Gauge freedom of the quantum stress density

1. Premises and statement

I consider independent electrons of mass m in a real, local, spin-independent potential V(r), without a magnetic field. V has the periodicity of a lattice with cell volume Ω. The orbitals ψ_i are Bloch functions normalised on the cell, and the fixed weights f_i contain occupation, spin and Brillouin-zone weight. I take V and the orbitals to be smooth; the hard walls of section 4 are treated there.

The indices a to f run over x, y, z, and repeated ones are summed. I write ∂_a for ∂/∂r_a and e_abc for the Levi-Civita symbol. An integral without limits covers one cell. Tension counts as positive, and stress tensors are taken to be symmetric and periodic. I define

n = Σ_i f_i |ψ_i|²,   τ_ab = (ħ²/m) Σ_i f_i Re(∂_aψ_i* ∂_bψ_i),   (1)

and, for a symmetric tensor field A, the double curl

(inc A)_ab = e_acd e_bef ∂_c∂_e A_df.   (2)

This is again symmetric. For an isotropic field A_df = χδ_df, the contraction e_acd e_bed = δ_ab δ_ce − δ_ae δ_cb gives

(inc A)_ab = δ_ab ∇²χ − ∂_a∂_bχ.   (3)

I need three averages. The first is the cell integral. The second is the macroscopic average, the mean over a copy of the cell centred at r; for a periodic field it equals the cell integral divided by Ω. The third is the planar average ⟨…⟩(z) over x and y, for which I take two lattice vectors to lie in the xy plane.

The result to be derived has three parts.

(a) The stress field is fixed up to a term inc A, with A an arbitrary smooth, periodic, symmetric field. I call the addition of such a term a change of gauge.

(b) The kinetic stress may be written, with any real constant β, as

σ_ab = −τ_ab + (ħ²/4m)[∂_a∂_b n + β(∂_a∂_b n − δ_ab ∇²n)].   (4)

(c) The cell integral, the macroscopic average and ⟨σ_zz⟩(z) are the same in every gauge, and in particular for every β.

2. First route: the local balance of momentum

Here I define stress as minus the flux of momentum. One orbital carries the momentum density p_a = ħ Im(ψ* ∂_aψ). The Schrödinger equation iħ ∂_tψ = Hψ, with H = −(ħ²/2m)∇² + V, gives

∂_t p_a = Re[(Hψ)* ∂_aψ − ψ* ∂_a(Hψ)].

In the potential part the terms containing V ∂_aψ cancel and leave −|ψ|² ∂_aV. The kinetic part is

−(ħ²/2m) Re[∇²ψ* ∂_aψ − ψ* ∂_a∇²ψ] = −(ħ²/2m) ∂_b Re[∂_bψ* ∂_aψ − ψ* ∂_a∂_bψ],

because the two terms ∂_bψ* ∂_a∂_bψ produced on the right cancel. I remove the second derivative of the orbital with

Re(ψ* ∂_a∂_bψ) = ½ ∂_a∂_b|ψ|² − Re(∂_aψ* ∂_bψ).   (5)

After summing with the weights f_i, with p_a now the total momentum density, I have

∂_t p_a = ∂_b σ⁰_ab − n ∂_aV,   σ⁰_ab = −τ_ab + (ħ²/4m) ∂_a∂_b n.   (6)

For stationary states the left side vanishes, and the force balance is

∂_b σ_ab = n ∂_aV.   (7)

The tensor σ⁰ is (4) at β = 0. It enters (6) through its divergence, so σ⁰ + D serves equally well whenever

∂_b D_ab = 0.   (8)

To solve (8) I expand D in reciprocal lattice vectors Q. For Q ≠ 0 the condition reads D(Q)Q = 0. Since D is symmetric, this means D = ΠDΠ, where Π_ab = δ_ab − Q_aQ_b/Q² projects on the plane normal to Q. I introduce the matrix of the cross product with Q, K_ad = e_acd Q_c. It obeys

Kᵀ = −K,   KQ = 0,   K² = −Q²Π,

and turns (2) into

(inc A)(Q) = −K A(Q) Kᵀ.   (9)

Since KᵀQ = 0, every inc A satisfies (8). Conversely, given a solution D, I choose

A(Q) = −K D(Q) Kᵀ/Q⁴.   (10)

This A is symmetric, and it is real in position space because K appears twice. Inserting it in (9) gives K²D(Kᵀ)²/Q⁴ = ΠDΠ = D. Every Fourier component of D with Q ≠ 0 is therefore a double curl.

The component Q = 0 is a constant tensor. It satisfies (8), but by (9) it is not the double curl of a periodic field. The balance law leaves it open, and I fix it by requiring the cell integral of the stress to be minus the total momentum flux:

∫σ_ab d³r = −(1/m) Σ_i f_i ∫ψ_i* (−iħ∂_a)(−iħ∂_b)ψ_i d³r = −∫τ_ab d³r.   (11)

The tensor σ⁰ meets this requirement, since a derivative of the periodic function n integrates to zero. With (11) imposed, the remaining freedom is inc A, which is part (a). Equation (8) contains neither V nor the orbitals. The same freedom thus belongs to any symmetric periodic stress that is specified by its divergence and cell integral, including one to which potential terms have been added.

For part (b) I ask which D can be built locally from the orbitals in the way σ⁰ is. I require D to be bilinear in ψ* and ψ, to contain two derivatives with constant coefficients, to be covariant under rotations and to be unchanged by ψ → ψ*. With t_ab = Re(∂_aψ* ∂_bψ), and with (5) used to eliminate ψ* ∂_a∂_bψ, the general form for one orbital is

D_ab = c₁ t_ab + c₂ δ_ab t_cc + c₃ ∂_a∂_b|ψ|² + c₄ δ_ab ∇²|ψ|².

It has to satisfy (8) for every ψ. I try the sum of two plane waves of unit amplitude with wave vectors w + Q/2 and w − Q/2. The oscillating part of t_ab is (2w_a w_b − ½Q_aQ_b) cos(Q·r), and that of |ψ|² is 2 cos(Q·r). The divergence of D is then −sin(Q·r) times the vector

c₁[2(w·Q)w − ½Q²Q] + c₂(2w² − ½Q²)Q − 2(c₃ + c₄)Q²Q.

For w neither parallel nor normal to Q, the component normal to Q vanishes only if c₁ = 0. The dependence on w² then requires c₂ = 0, and what is left requires c₄ = −c₃. One parameter survives. I write c₃ = βħ²/4m, sum over orbitals, add the result to σ⁰ and obtain (4). By (3), the added term is the double curl of

A_df = −β(ħ²/4m) n δ_df,   (12)

so it is free of divergence for every density.

Part (c) follows from (9). At Q = 0 the matrix K vanishes, so inc A contributes nothing to the cell integral or to the macroscopic average. The planar average retains the components with Q along z. For these the z row of K is zero, and hence

⟨(inc A)_zb⟩ = 0 for b = x, y, z.

The planar averages of σ_zz, σ_zx and σ_zy are therefore gauge independent. For the diagonal components of (4), with a prime for d/dz,

⟨σ_zz⟩ = −⟨τ_zz⟩ + (ħ²/4m)⟨n⟩″,
⟨σ_xx⟩ = −⟨τ_xx⟩ − β(ħ²/4m)⟨n⟩″.   (13)

The in-plane profile does depend on β. Its mean over a window of width d centred at z contains the term

−β(ħ²/4m)[⟨n⟩′(z + d/2) − ⟨n⟩′(z − d/2)]/d.   (14)

This vanishes when the slope of the density is the same at both ends of the window, as it is when d is a period of ⟨n⟩. The statement about macroscopic averages thus rests on the density repeating over the averaging window.

3. Second route: the response of the energy to a metric

Here I define stress as the derivative of the energy with respect to a local strain, and make no use of the equation of motion. I keep the coordinates r, the Bloch conditions and the function V(r) fixed, and let lengths be measured by a periodic metric

g_ab = δ_ab + 2ε_ab(r),   θ = ε_cc.

With g for its determinant and g^ab for its inverse, the energy and the normalisation are

E = Σ_i f_i ∫√g [(ħ²/2m) g^ab ∂_aψ_i* ∂_bψ_i + V|ψ_i|²] d³r,   ∫√g |ψ_i|² d³r = 1.   (15)

The orbitals are the eigenstates that make this functional stationary, and degenerate orbitals have equal weights. The stress is defined by the first-order change

δE = ∫σ_ab ε_ab d³r.   (16)

I substitute φ_i = g^(1/4) ψ_i. Neither the normalisation of φ_i nor the potential energy, written in terms of φ_i, contains the metric. By the Hellmann–Feynman theorem δE is then the change of the kinetic term at fixed φ_i. To first order

√g = 1 + θ,   g^ab = δ_ab − 2ε_ab,   ψ = (1 − θ/2)φ.

The factor 1 + θ cancels against the square of 1 − θ/2, and the gradient of θ leaves one extra term:

√g g^ab ∂_aψ* ∂_bψ = |∇φ|² − 2ε_ab Re(∂_aφ* ∂_bφ) − ½ ∂_aθ ∂_a|φ|².

I sum over the orbitals and integrate the last term by parts, with no boundary term because the integrand is periodic. This gives

δE = ∫[−τ_ab + (ħ²/4m) δ_ab ∇²n] ε_ab d³r.   (17)

The bracket is (4) at β = −1.

A deformation of the crystal does not produce an arbitrary ε. It moves the point r to r + ηr + u(r), with η a constant symmetric matrix and u periodic, so that

ε_ab = η_ab + ½(∂_a u_b + ∂_b u_a).   (18)

Such a metric describes flat space in new coordinates. For η = 0 the problem (15) is the undeformed one with the potential displaced to V − u·∇V, and first-order perturbation theory gives δE = −∫n u_a ∂_aV d³r. Equation (16), integrated by parts, gives δE = −∫u_a ∂_bσ_ab d³r. As u is arbitrary, I recover the force balance ∂_bσ_ab = n ∂_aV, this time from the freedom to change coordinates.

The energies of deformed crystals determine E on flat metrics. Definition (16) needs E on curved metrics as well, and (15) is one continuation among many: I may add any term that vanishes with the curvature. To first order the Christoffel symbols are Γ^c_ab = ∂_aε_bc + ∂_bε_ac − ∂_cε_ab. With the convention R_ab = ∂_cΓ^c_ab − ∂_bΓ^c_ac at this order, the Ricci tensor and its trace are

R_ab = ∂_a∂_cε_bc + ∂_b∂_cε_ac − ∇²ε_ab − ∂_a∂_bθ,
R = 2(∂_c∂_dε_cd − ∇²θ).

Writing the product of Levi-Civita symbols in (2) as a determinant of Kronecker deltas gives

(inc ε)_ab = ∂_a∂_cε_bc + ∂_b∂_cε_ac − ∇²ε_ab − ∂_a∂_bθ + δ_ab(∇²θ − ∂_c∂_dε_cd).

Comparison shows that the Einstein tensor G_ab = R_ab − ½g_ab R is, to first order,

G_ab = (inc ε)_ab.   (19)

I now add to (15) the term

E_A = ∫√g A^ab G_ab d³r,

with A symmetric and periodic. It vanishes on every flat metric, whatever the orbitals, so it changes no eigenstate and no energy of a deformed crystal. It is already of first order in ε, so I may evaluate A in the undeformed state and ignore the position of its indices. Two integrations by parts move both derivatives onto A:

δE_A = ∫A_ab (inc ε)_ab d³r = ∫(inc A)_ab ε_ab d³r.   (20)

By (16) the stress has changed by inc A.

To see that nothing else can be added, I take two stress fields that give the same δE for all strains (18), and call their difference D. The uniform strains η force the cell integral of D to vanish. For a Fourier component Q ≠ 0, I choose axes 1, 2, 3 with axis 3 along Q. The displacements then generate arbitrary ε_13, ε_23 and ε_33 and no other components, so D_13 = D_23 = D_33 = 0. In these axes (2) has the nonzero components

(inc A)_11 = −Q²A_22,   (inc A)_22 = −Q²A_11,   (inc A)_12 = (inc A)_21 = Q²A_12.

A suitable A therefore reproduces any values of D_11, D_22 and D_12. This proves part (a).

For part (b) I choose A^ab = −λ(ħ²/4m) n g^ab with a constant λ. In three dimensions g^ab G_ab = −R/2, so

E_A = λ(ħ²/8m) ∫√g R n d³r.

This amounts to adding the potential λħ²R/8m to the Hamiltonian. By (3) and (20) it adds λ(ħ²/4m)(∂_a∂_b n − δ_ab ∇²n) to the bracket in (17). The sum is (4) with

β = λ − 1.   (21)

The parameter β thus measures a coupling of the electrons to curvature, and no deformation of flat space produces curvature.

For part (c) I use that a weighted integral of the stress is gauge independent if its weight is a strain of the form (18), because it is then the energy change of a deformed crystal. A uniform strain is of this form, and so

∫σ_ab d³r = ∂E/∂η_ab = −∫τ_ab d³r

in every gauge. This settles the cell integral and the macroscopic average. A strain with the single component ε_zz = χ(z), for any periodic χ, is also of the form (18): the mean of χ is η_zz, and the remainder is the derivative of a periodic u_z(z). The integral of χ⟨σ_zz⟩ is then gauge independent for every χ, and so is ⟨σ_zz⟩(z) itself. By contrast, a strain with the single component ε_xx = χ(z) has G_yy = χ″ by (19). It is curved unless χ is constant, which leaves the profile ⟨σ_xx⟩(z) dependent on the gauge.

4. Both routes applied to a slab with infinite barriers

As a model of a metal film I take electrons at zero temperature between infinite barriers at z = 0 and z = L, with V = 0 in between. The assumed parameters of the model are the thickness L = 2 nm and the mean electron density n₀ = 1.8 × 10²³ cm⁻³, and m is the free-electron mass. Repeating the slab along z with empty gaps makes the system periodic.

The orbitals are proportional to sin(k_j z) exp(iq_x x + iq_y y), with k_j = jπ/L. Subband j fills a disc q_x² + q_y² < k_F² − k_j². With both spins it holds

N_j = (k_F² − k_j²)/2π

electrons per unit area, and the mean of q_x² over the disc is πN_j/2. If J subbands are occupied, the condition Σ N_j = n₀L gives

k_F² = (2πn₀L + Σ k_j²)/J,   k_J < k_F < k_(J+1),

where the sums run from 1 to J. The solution is J = 11 and k_F = 17.9 nm⁻¹. Inside the slab all fields depend on z alone:

n = (2/L) Σ N_j sin²(k_j z),
n″ = (4/L) Σ N_j k_j² cos(2k_j z),
τ_zz = (2ħ²/mL) Σ N_j k_j² cos²(k_j z),
τ_xx = τ_yy = (πħ²/mL) Σ N_j² sin²(k_j z).

Both n and n′ vanish at the walls. When n is continued by zero into the gaps, n″ has a finite jump and no delta function. The β term therefore has no layer concentrated on a wall, and the integrations by parts leading to (17) and (21) leave no wall terms.

I insert these fields in (13). The identity 2cos²(k_j z) − cos(2k_j z) = 1 makes the normal stress uniform:

σ_zz = −P,   P = (ħ²/mL) Σ N_j k_j² = 151 GPa.   (22)

This is what the first route demands, since (7) reads σ_zz′ = 0 between the walls. The in-plane stress is

σ_xx = −(πħ²/mL) Σ N_j² sin²(k_j z) − β(ħ²/mL) Σ N_j k_j² cos(2k_j z).   (23)

Just inside a wall it equals −βP, so a change of gauge can turn tension into compression there. Each cosine integrates to zero across the slab, which leaves

∫₀ᴸ σ_xx dz = −(πħ²/2m) Σ N_j².   (24)

The second route gives (22) and (24) without the local fields. The energy per unit area is

W = (ħ²/2m) Σ (N_j k_j² + πN_j²).

A stretch by 1 + η along z at fixed occupations divides each k_j by 1 + η and changes W by −ηPL, in agreement with (22). The same stretch along x divides each q_x by 1 + η. It changes the energy per unit original area by −η(ħ²/m) Σ N_j(πN_j/2), in agreement with (24).

With d = π/k_F = 0.176 nm, the model gives the following values of σ_xx in GPa, listed in the order β = −1, 0, +1.

At z = 0:   150.7,   0,   -150.7
At z = d/2:   -130.6,   -80.7,   -30.9
At z = L/2:   -149.3,   -149.9,   -150.6

The mean over the thickness, from (24), is -137.7 GPa for all three.

The profiles of σ_xx lie furthest apart at the wall, where they start from P, 0 and −P, and they draw together in damped oscillations towards the centre of the slab. I plot (23) for β = −1, 0 and +1 from z = 0 to the mirror plane z = L/2, with L = 2 nm and n₀ = 1.8 × 10²³ cm⁻³. The two horizontal lines are the same in every gauge: the mean of σ_xx, -137.7 GPa, and the uniform normal stress σ_zz = -150.7 GPa.

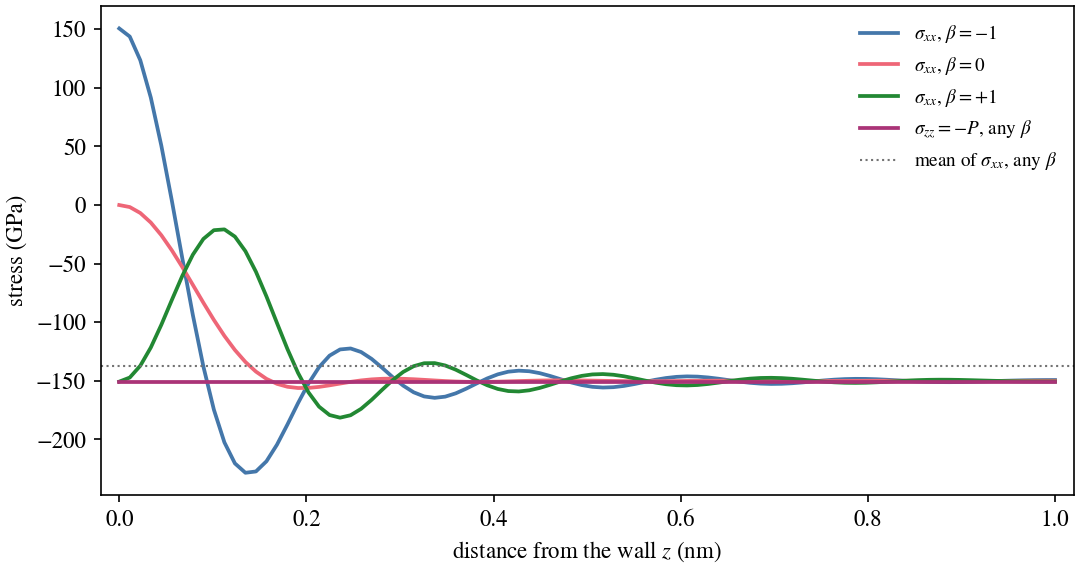

A window of width d centred on the wall at z = 0, with the gap wider than d, does not meet the condition found from (14). There the β term of the window mean is

−β(ħ²/2mLd) Σ N_j k_j sin(k_j d) = −β × 34.6 GPa.

It cannot vanish for β ≠ 0, because 0 < k_j d < π makes every term of the sum positive. The second moment of the profile depends on the gauge too. Two integrations by parts give ∫₀ᴸ (z − L/2)² n″ dz = 2n₀L, so the β term of ∫₀ᴸ (z − L/2)² σ_xx dz is −βħ²n₀L/2m = −β × 13.7 eV.

5. What each route assumes

Both routes assume the kinetic operator −(ħ²/2m)∇², a real local potential, fixed weights and symmetric stress tensors. Both need the orbitals smooth enough for the derivatives taken, or hard walls on which n and n′ vanish. Both need A to be periodic: this removes the component Q = 0 in (9) and the boundary terms in (20), and part (c) rests on it.

The first route assumes the time-dependent Schrödinger equation and identifies stress with minus the momentum flux. It does not need eigenstates, since (6) holds for evolving orbitals; stationarity enters at (7). It needs the separate requirement (11) to fix the constant part. Its proof that β is the single free parameter holds within the class of local, bilinear, rotationally covariant expressions that have two derivatives and constant coefficients and are unchanged by ψ → ψ*.

The second route assumes eigenstates, equal weights within a degenerate level, and a potential that is carried along with the coordinates, so that the Hellmann–Feynman theorem applies and (17) contains kinetic terms alone. It assumes that the energy can be continued differentiably to curved metrics, and that two continuations are equivalent when they agree on flat ones. The cell integral follows from uniform strain, so the requirement (11) of the first route is a result of the second. The family (4) arises in it from choosing a coupling proportional to Rn, with strength (1 + β)ħ²/8m.